# Spin–orbit doublet of a core hole: splitting, area ratio and centroid

**Problem.** One electron is photoemitted from a full $nl$ shell with $l\ge 1$. Find the energies and relative areas of the two lines, their centroid, and the splitting for a hydrogenic orbital. Apply the results to a 5d shell of bismuth.

## Conventions and premises

The operators $\mathbf l$, $\mathbf s$ and $\mathbf j=\mathbf l+\mathbf s$ are dimensionless (angular momenta divided by $\hbar$). The binding energy is $E_B=E(\text{ion})-E(\text{initial})$, so a larger $E_B$ means a more strongly bound electron.

1. The initial state is a single determinant of closed shells. The ionic states are the $4l+2$ determinants with one $nl$ spin-orbital missing, together with their linear combinations. All of them share one set of radial functions, which may differ from the initial set.
2. The Hamiltonian is $H=H_0+H_{so}$. Here $H_0$ is spin-independent and invariant under rotations, and
$$H_{so}=\sum_i \xi(r_i)\,\mathbf l_i\cdot\mathbf s_i .$$
The initial energy is the expectation value of $H$. The ionic energies are the eigenvalues of $H$ within the space of premise 1.
3. The radial average $\zeta=\int_0^\infty \xi(r)\,u_{nl}^2(r)\,dr$ is positive, where $u_{nl}$ is the normalised reduced radial function of the ion.
4. Light acts through a spin-independent one-electron operator $D$. The outgoing orbital $\phi_f$ is spin-independent and the same for both lines. The detector accepts both spins equally, and all remaining intensity factors form a common constant $C$.

## (a) Spin–orbit energy of one electron [3 marks]

Squaring $\mathbf j=\mathbf l+\mathbf s$ and using $s(s+1)=3/4$ gives
$$\mathbf l\cdot\mathbf s=\tfrac12\left[j(j+1)-l(l+1)-\tfrac34\right].$$

For $j=l+\tfrac12$, $j(j+1)=l^2+2l+\tfrac34$. For $j=l-\tfrac12$, $j(j+1)=l^2-\tfrac14$. Hence
$$\mathbf l\cdot\mathbf s=\begin{cases}\;\;\,l/2, & j=l+\tfrac12,\\[2pt] -(l+1)/2, & j=l-\tfrac12.\end{cases}$$

The one-electron spin–orbit energy is $\epsilon_j=\zeta\,(\mathbf l\cdot\mathbf s)_j$.

## (b) From the electron to the hole [5 marks]

**Energy without spin–orbit coupling.** The hole states form one irreducible representation of independent orbital and spin rotations, with dimension $(2l+1)\times 2$. Since $H_0$ commutes with both kinds of rotation, Schur's lemma makes it a multiple of the identity in this space. Without $H_{so}$ there is therefore a single binding energy, $E_0$.

**Full shell.** Summing $\epsilon_j$ over the $2j+1$ states of each level gives
$$(2l+2)\frac{\zeta l}{2}-2l\,\frac{\zeta(l+1)}{2}=0 .$$
The same cancellation holds for every other closed shell with nonzero orbital angular momentum, and for an s shell $\mathbf l\cdot\mathbf s=0$. The spin–orbit energy of the initial state is thus zero.

**Shell with a hole.** Choose the missing spin-orbital to be $|nljm\rangle$. The diagonal element of the one-electron operator $H_{so}$ is the sum over the full shell minus the missing term, namely $0-\epsilon_j$. Two determinants with different missing orbitals are connected, up to sign, by the one-electron element between those orbitals. This element vanishes because $\mathbf l\cdot\mathbf s$ is diagonal in the $|jm\rangle$ basis. Therefore
$$E_B(j)=E_0-\epsilon_j ,$$
$$E_B(l+\tfrac12)=E_0-\frac{\zeta l}{2},\qquad E_B(l-\tfrac12)=E_0+\frac{\zeta(l+1)}{2}.$$

The splitting is
$$\boxed{\Delta=E_B(l-\tfrac12)-E_B(l+\tfrac12)=\zeta\left(l+\tfrac12\right)}$$

Because $\zeta>0$, the line with $j=l+\tfrac12$ lies at the lower binding energy.

## (c) Area ratio [5 marks]

The area of line $j$ is a sum over the unresolved $m$ and over the detected spin $\sigma$:
$$I_j=C\sum_{m,\sigma}\left|\langle\phi_f\sigma|D|nljm\rangle\right|^2 .$$

Let $|d\rangle$ be the projection of $D^\dagger|\phi_f\rangle$ onto the $2l+1$ orbital states of the shell. Since $D$ does not act on spin,
$$I_j=C\sum_\sigma\langle d\,\sigma|P_j|d\,\sigma\rangle=C\,\langle d|\,\mathrm{Tr}_s P_j\,|d\rangle ,$$
where $P_j$ projects onto level $j$ and $\mathrm{Tr}_s$ is the trace over spin.

The eigenvalues from part (a) fix the projectors:
$$P_{l+1/2}=\frac{l+1+2\,\mathbf l\cdot\mathbf s}{2l+1},\qquad P_{l-1/2}=\frac{l-2\,\mathbf l\cdot\mathbf s}{2l+1}.$$
Each equals 1 on its own level and 0 on the other.

Every component of $\mathbf s$ has zero trace, so $\mathrm{Tr}_s(\mathbf l\cdot\mathbf s)=0$. The unit operator has spin trace 2. It follows that
$$\mathrm{Tr}_sP_{l+1/2}=\frac{2(l+1)}{2l+1},\qquad \mathrm{Tr}_sP_{l-1/2}=\frac{2l}{2l+1},$$
each multiplying the orbital identity. The factor $\langle d|d\rangle$, which carries the dependence on polarisation and emission direction, cancels in the ratio:
$$\boxed{I_{l+1/2}:I_{l-1/2}=(l+1):l}$$

## (d) Weighted centroid [2 marks]

With the weights of part (c),
$$\bar E_B=E_0+\frac{(l+1)\left(-\zeta l/2\right)+l\,\zeta(l+1)/2}{2l+1}=E_0 .$$

The area-weighted centroid stays at the binding energy without spin–orbit coupling.

## (e) Hydrogenic splitting [5 marks]

**Additional premise.** The electron moves in $V(r)=-Z_{\mathrm{eff}}/r$, and the same potential determines both $u_{nl}$ and $\xi$. Hartree atomic units are used in this part, with $c=1/\alpha$. Then
$$\xi(r)=\frac{\alpha^2}{2r}\frac{dV}{dr}=\frac{\alpha^2Z_{\mathrm{eff}}}{2r^3},\qquad \zeta=\frac{\alpha^2Z_{\mathrm{eff}}}{2}\langle r^{-3}\rangle .$$

**Average of $r^{-2}$.** The reduced radial function obeys
$$-\tfrac12u''+W u=Eu,\qquad W=\frac{l(l+1)}{2r^2}-\frac{Z_{\mathrm{eff}}}{r}.$$
For real $l>0$ and $k$ radial nodes, the eigenvalue is $E=-Z_{\mathrm{eff}}^2/[2(k+l+1)^2]$. Differentiate with respect to $l$ at fixed $k$, and then set $n=k+l+1$. The Hellmann–Feynman theorem gives
$$\frac{Z_{\mathrm{eff}}^2}{n^3}=\left(l+\tfrac12\right)\langle r^{-2}\rangle .$$

**Average of $r^{-3}$.** Multiply the radial equation by $u'$ and integrate over $r$:
$$\left[-\tfrac14u'^2+\tfrac12(W-E)u^2\right]_0^\infty-\tfrac12\int_0^\infty W'u^2\,dr=0 .$$
Near the origin $u\propto r^{l+1}$, so the bracket behaves as $r^{2l}$ and vanishes there for $l\ge1$. It also vanishes at infinity, where the bound function decays exponentially. Thus $\langle W'\rangle=0$, or
$$l(l+1)\langle r^{-3}\rangle=Z_{\mathrm{eff}}\langle r^{-2}\rangle .$$

Combining the two averages,
$$\langle r^{-3}\rangle=\frac{Z_{\mathrm{eff}}^3}{n^3\,l\left(l+\tfrac12\right)(l+1)} .$$

Insertion into $\zeta$ and multiplication by $l+\tfrac12$ give
$$\boxed{\Delta=\frac{\alpha^2Z_{\mathrm{eff}}^4}{2n^3l(l+1)}\ \text{hartree}}$$

## (f) Numerical illustration: Bi 5d [3 marks]

Consider a model bismuth contact layer whose atoms satisfy premises 1–4, with a full 5d shell and an assumed splitting $\Delta$ of 3.0 eV. Here $n=5$ and $l=2$, so the levels are $j=5/2$ and $j=3/2$.

The spin–orbit parameter is $\zeta=\Delta/(5/2)$, which equals 1.20 eV. The lines are placed relative to $E_0$ as follows.

| Line | Position relative to $E_0$ | Share of total area |
|---|---|---|
| $5d_{5/2}$ | −1.20 eV | 3/5 |
| $5d_{3/2}$ | 1.80 eV | 2/5 |

The area ratio is $3:2$, and the weighted shift is zero.

The binding energy relative to $E_0$ is the horizontal axis of the model spectrum, drawn for $\Delta$ = 3.0 eV with both lines given an assumed Gaussian shape of standard deviation $\Delta/8$. The stronger $5d_{5/2}$ line lies closer to the centroid, on its low-energy side, and the weaker $5d_{3/2}$ line lies farther away on the high-energy side.

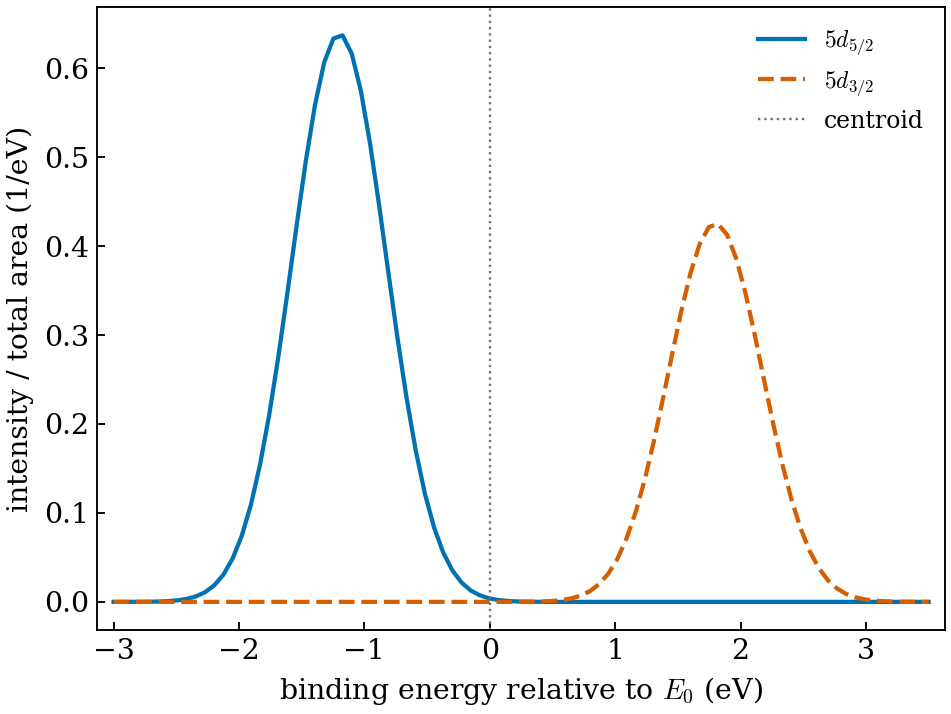

If the additional premise of part (e) is also adopted, solving its result for the effective charge gives
$$Z_{\mathrm{eff}}=\left[\frac{2n^3l(l+1)}{\alpha^2}\,\frac{\Delta}{E_h}\right]^{1/4},$$
where $E_h$ is one hartree. For the assumed splitting, $Z_{\mathrm{eff}}$ is 42.0. This is the charge for which a hydrogenic 5d orbital reproduces the assumed splitting of the model.